## Band-edge thermometry and the temperature dependence of the Urbach energy

A transmission thermometer reads the temperature of a wafer from the photon energy at which its absorption edge appears. With an exponential edge, that energy depends on the thickness of the wafer as well as on its temperature. A calibration made on one thickness therefore gives a wrong temperature on another. A simple estimate of this error takes the width of the exponential tail to be the same at all temperatures. This section locates that assumption in the derivation, drops it, and evaluates the correction for semi-insulating InP wafers of 350 µm and 600 µm at 800 K.

### Premises and the uncorrected result

Below the gap $E_g$ the absorption coefficient is taken as

$$
\alpha(E,T)=a_g\exp\!\left(\frac{E-E_g(T)}{E_0}\right),\qquad E\le E_g ,
\tag{1}
$$

where $E_0$ is the Urbach energy and $a_g$ the absorption coefficient at the gap. The following premises hold throughout:

- The tail (1) is the sole absorption at the energies read, and $a_g$ does not depend on temperature.
- The edge is read where the optical depth $\alpha d$ of a single pass equals a fixed number $\theta$, the same for both wafers, with $\theta<a_g d$.
- Each wafer has a uniform temperature, and both consist of the same material.
- The gap falls linearly between the true and the inferred temperature, with slope $g=-\mathrm dE_g/\mathrm dT>0$.

Setting $\alpha d=\theta$ in (1) and taking the logarithm gives the apparent edge

$$
E_r(T,d)=E_g(T)-E_0\,\Lambda(d),\qquad \Lambda(d)=\ln\frac{a_g d}{\theta}>0 .
\tag{2}
$$

The product $E_0\Lambda$ is the distance of the reading point below the gap. Write $\Lambda_1=\Lambda(d_1)$, $\Lambda_2=\Lambda(d_2)$ and $\ell=\ln(d_2/d_1)=\Lambda_2-\Lambda_1$. At one and the same temperature the two wafers differ by

$$
E_r(T,d_2)-E_r(T,d_1)=-E_0\,\ell .
\tag{3}
$$

For $d_2>d_1$ the thicker wafer has the lower apparent edge.

The instrument holds the calibration curve $E_r(T,d_1)$. When it looks at a wafer of thickness $d_2$ and true temperature $T$, it returns the temperature $T_i$ that solves

$$
E_r(T_i,d_1)=E_r(T,d_2).
\tag{4}
$$

With a constant $E_0$, equation (4) becomes $E_g(T_i)-E_0\Lambda_1=E_g(T)-E_0\Lambda_1-E_0\ell$. The terms $E_0\Lambda_1$ cancel, the gap difference is $-g(T_i-T)$, and the error is

$$
\Delta_0=T_i-T=\frac{E_0\,\ell}{g}.
\tag{5}
$$

### Where the assumption enters

Equation (3) compares two wafers at one temperature. It needs the value of $E_0$ at that temperature and says nothing about its value at any other. The shift of the apparent edge is thus $E_0(T)\,\ell$ whether or not the Urbach energy varies.

The assumption enters at the cancellation that leads from (4) to (5). The term $E_0\Lambda_1$ on the left belongs to the temperature $T_i$, and the one on the right belongs to $T$. They cancel if $E_0(T_i)=E_0(T)$. In terms of slopes, the conversion from energy to temperature uses the slope of the calibration curve, and (5) replaces that slope by the slope of the gap. By (2) the two slopes agree when $\mathrm dE_0/\mathrm dT=0$.

### The first correction

Let the Urbach energy vary linearly between $T$ and $T_i$, with slope $s=\mathrm dE_0/\mathrm dT$, and let $\Delta=T_i-T$. Then

$$
E_0(T_i)=E_0(T)+s\Delta .
$$

From here on, $E_0$ without an argument means $E_0(T)$ at the true temperature. Equation (4) reads

$$
-g\Delta-(E_0+s\Delta)\Lambda_1=-E_0(\Lambda_1+\ell).
$$

The terms $E_0\Lambda_1$ still cancel, but $s\Delta\Lambda_1$ remains. Collecting the terms in $\Delta$ gives

$$
\Delta=\frac{E_0\,\ell}{g+s\Lambda_1}=\frac{\Delta_0}{1+\rho},\qquad \rho=\frac{s\Lambda_1}{g}.
\tag{6}
$$

The identity $1/(1+\rho)=1-\rho+\rho^2/(1+\rho)$ separates the part linear in $s$ from the rest:

$$
\Delta=\Delta_0+\delta_1+\frac{\rho^2}{1+\rho}\,\Delta_0,\qquad
\delta_1=-\rho\,\Delta_0=-\frac{E_0\,s\,\ell\,\Lambda_1}{g^2}.
\tag{7}
$$

The first correction is $\delta_1$. For a tail that widens with temperature, $s>0$, it is opposite in sign to $\Delta_0$. The reason lies in the calibration curve: on heating, the gap falls and the reading point also moves further below the gap. The apparent edge then falls faster than the gap, and a given energy shift corresponds to a smaller temperature difference.

Two properties of $\rho$ follow from (6). First, $\rho$ contains $\Lambda_1$ and hence the thickness $d_1$ itself, whereas $\Delta_0$ contains the thicknesses through their ratio alone. Secondly, $\rho$ is the fraction by which (5) overstates the error, because $(\Delta_0-\Delta)/\Delta=\rho$.

### The slope of the Urbach energy in a phonon model

Here $s$ is calculated from a model law for $E_0(T)$. Take a model in which the tail width is proportional to $2n+1$, where $n$ is the Bose occupation of a phonon mode of energy $\hbar\omega$:

$$
E_0(T)=A\coth x,\qquad x=\frac{\hbar\omega}{2k_BT}.
\tag{8}
$$

The constant $A$ is the Urbach energy in the limit $T\to0$. Since $\mathrm dx/\mathrm dT=-x/T$ and $\mathrm d\ln\coth x/\mathrm dx=-2/\sinh 2x$,

$$
s=\frac{E_0}{T}\,u(x),\qquad u(x)=\frac{2x}{\sinh 2x}.
\tag{9}
$$

For $x>0$ the inequality $\sinh 2x>2x$ gives $0<u<1$, and $u\to1$ as $x\to0$. Inserting (9) into the definition of $\rho$ and using (2) yields

$$
\rho=u(x)\,\frac{E_0\Lambda_1}{gT}
=u(x)\,\frac{E_g(T)-E_r(T,d_1)}{gT}
<\frac{E_g(T)-E_r(T,d_1)}{gT}.
\tag{10}
$$

The relative correction is therefore bounded by the distance of the reading point below the gap, divided by $gT$. The bound needs no phonon energy.

### Size for the two wafers

The mode in (8) is identified with the longitudinal optical phonon of InP, whose compiled wavenumber is 343.6 cm⁻¹ (Ioffe Institute). The model uses this value at 800 K. The remaining parameters are assumed:

- zero-temperature Urbach energy $A=$ 4 meV,
- gap slope $g=$ 0.35 meV/K,
- absorption coefficient at the gap $a_g=$ 10⁴ cm⁻¹.

The edge is read at $\theta=1$. The temperature errors below are results of this model.

The phonon energy is 42.6 meV, so that $x=$ 0.309 and $u=$ 0.939. Equations (8) and (9) give $E_0=$ 13.4 meV and $s=$ 0.0157 meV/K at 800 K. The logarithms are $\ell=$ 0.539 and $\Lambda_1=$ 5.86.

Going from 350 µm to 600 µm lowers the apparent edge by 7.20 meV. With a constant Urbach energy this corresponds to

$$
\Delta_0=\frac{E_0\ell}{g},
$$

which is 20.6 K. The ratio $\rho$ is 0.262, and the first correction $\delta_1$ is -5.4 K. It exceeds one quarter of the uncorrected error in magnitude. The bound in (10) is 0.279.

The sum $\Delta_0+\delta_1$ is 15.2 K. The last term of (7) adds 1.1 K, and the closed form (6) gives $\Delta=$ 16.3 K. The 600 µm wafer at 800 K is thus displayed at 816.3 K.

Equation (6) treats $E_0(T)$ as linear between $T$ and $T_i$. Solving (4) numerically with the full law (8) gives 16.3 K, and the two results agree to better than one part in a thousand.

How wide may the tail be before the first correction no longer suffices? The plot shows $\Delta_0$, $\Delta_0+\delta_1$ and the closed form (6) against $A$ for the same two wafers at 800 K, with $g=$ 0.35 meV/K, $a_g=$ 10⁴ cm⁻¹, $\theta=1$ and the phonon energy held fixed. The three curves merge at small $A$; as $A$ grows, the constant-width result lies increasingly above the closed form and the first-order sum increasingly below it.

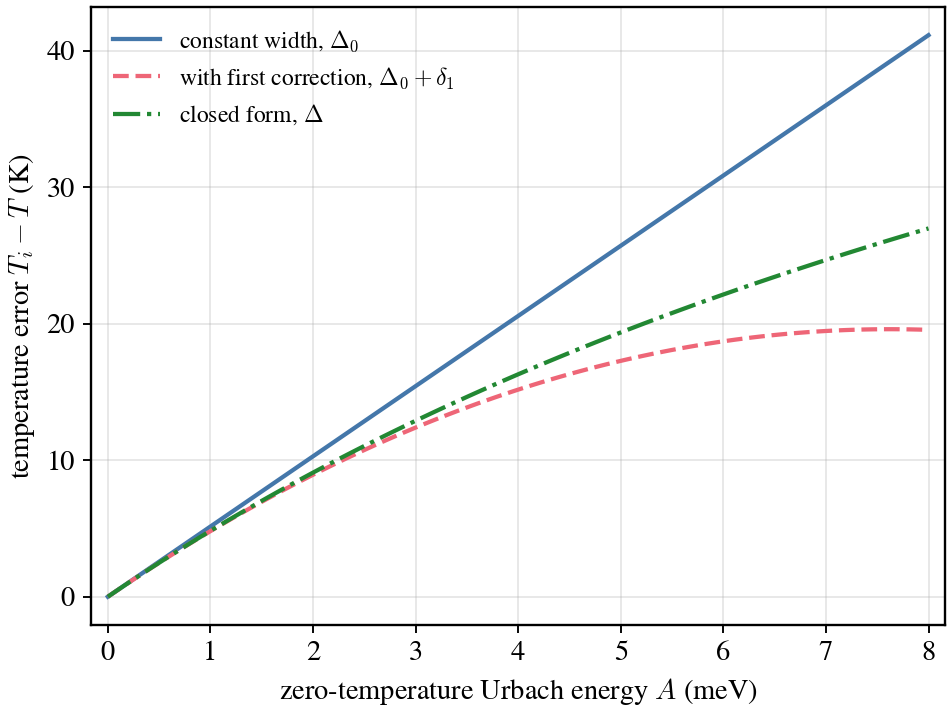

Both $E_0$ and $s$ are proportional to $A$. The uncorrected error is therefore linear in $A$, while the first correction is quadratic. The table shows this for three assumed values of $A$, with all other parameters unchanged.

| $A$ (meV) | $E_0$ (meV) | $\Delta_0$ (K) | $\delta_1$ (K) | $\Delta$ from (6) (K) |
|---:|---:|---:|---:|---:|
| 2 | 6.7 | 10.3 | -1.3 | 9.1 |
| 4 | 13.4 | 20.6 | -5.4 | 16.3 |
| 6 | 20.0 | 30.9 | -12.1 | 22.1 |

### Dependence on reading depth and on thickness

A larger $\theta$ moves the reading point closer to the gap and reduces $\Lambda_1$. At $\theta=4$ the ratio $\rho$ is 0.200 and the error $\Delta$ is 17.1 K, while $\Delta_0$ is unchanged. The correction vanishes in the limit $\theta\to a_gd_1$, where the edge is read at the gap itself. The single-pass transmission factor $e^{-\theta}$ would then be 9.9 × 10⁻¹⁵³.

Thickness acts through the same logarithm. Dividing both thicknesses by ten leaves $\ell$ and $\Delta_0$ as they are and lowers $\Lambda_1$ by $\ln 10$. For wafers of 35 µm and 60 µm the model gives $\rho=$ 0.159 and $\Delta=$ 17.7 K. Two pairs of wafers with the same thickness ratio thus have different temperature errors once the Urbach energy varies.

### Exchanging the wafers and correcting a reading

Let the calibration now belong to the thicker wafer, and let the thinner one be measured at the true temperature $T$. Exchanging the indices in (6) changes the sign of $\ell$ and replaces $\Lambda_1$ by $\Lambda_2$:

$$
\Delta_{\mathrm{rev}}=-\frac{E_0\,\ell}{g+s\Lambda_2}.
\tag{11}
$$

The thinner wafer reads too cold, by 16.0 K in the model. Equation (5) would give errors of equal magnitude in the two directions. With $s>0$ the magnitudes differ, because $\Lambda_2>\Lambda_1$.

The same denominator appears when a displayed temperature has to be corrected. For the original arrangement, with the calibration on $d_1$ and the measurement on $d_2$, the known quantity is $T_i$, so the Urbach energy must be expressed at $T_i$. Substituting $E_0(T)=E_0(T_i)-s\Delta$ into (4) gives

$$
-g\Delta+E_0(T_i)\,\ell-s\Delta\Lambda_2=0
\quad\Longrightarrow\quad
T=T_i-\frac{E_0(T_i)\,\ell}{g+s\Lambda_2}.
\tag{12}
$$

If the constant-width formula is used instead, the amount subtracted is $E_0(T_i)\,\ell/g$. By (12) this equals $\Delta(1+s\Lambda_2/g)$, and the corrected reading misses the true temperature by

$$
-\frac{s\Lambda_2}{g}\,\Delta .
\tag{13}
$$

For the two wafers this residue is -4.7 K: the correction with a constant Urbach energy turns a reading that is too hot into one that is too cold.

### Removing the assumption by means of the calibration curve

The denominator of (6) is itself the slope of the calibration curve. Differentiating (2) at fixed $d_1$ and $\theta$ gives

$$
\beta_1=-\frac{\partial E_r(T,d_1)}{\partial T}=g+s\Lambda_1 ,
\tag{14}
$$

and hence

$$
\Delta=\frac{E_0\,\ell}{\beta_1}.
\tag{15}
$$

Formula (5) is thus repaired by replacing the gap slope with the slope of the apparent edge. In the model $\beta_1$ is 0.442 meV/K, against a gap slope of 0.35 meV/K.

The Urbach energy in (15) follows from the same wafer, read at two optical depths $\theta_a<\theta_b$. Equation (2) gives

$$
E_r(\theta_b)-E_r(\theta_a)=E_0\ln\frac{\theta_b}{\theta_a}.
\tag{16}
$$

For $\theta_a=1$ and $\theta_b=4$ the separation in the model is 18.5 meV. Equations (15) and (16) together determine $\Delta$ from measured edge energies, temperatures and the thickness ratio. Neither $a_g$ nor a law for $E_0(T)$ is needed.

Differentiating (16) with respect to temperature provides a test of the assumption itself:

$$
\beta(\theta_a)-\beta(\theta_b)=s\ln\frac{\theta_b}{\theta_a}.
\tag{17}
$$

Calibration curves taken at two optical depths are parallel if the Urbach energy is constant. If it grows with temperature, the curve for the smaller depth is steeper. For the depths 1 and 4 the model gives a slope difference of 0.0217 meV/K. A measured difference yields $s$ directly, and with it the sign of the correction $\delta_1$.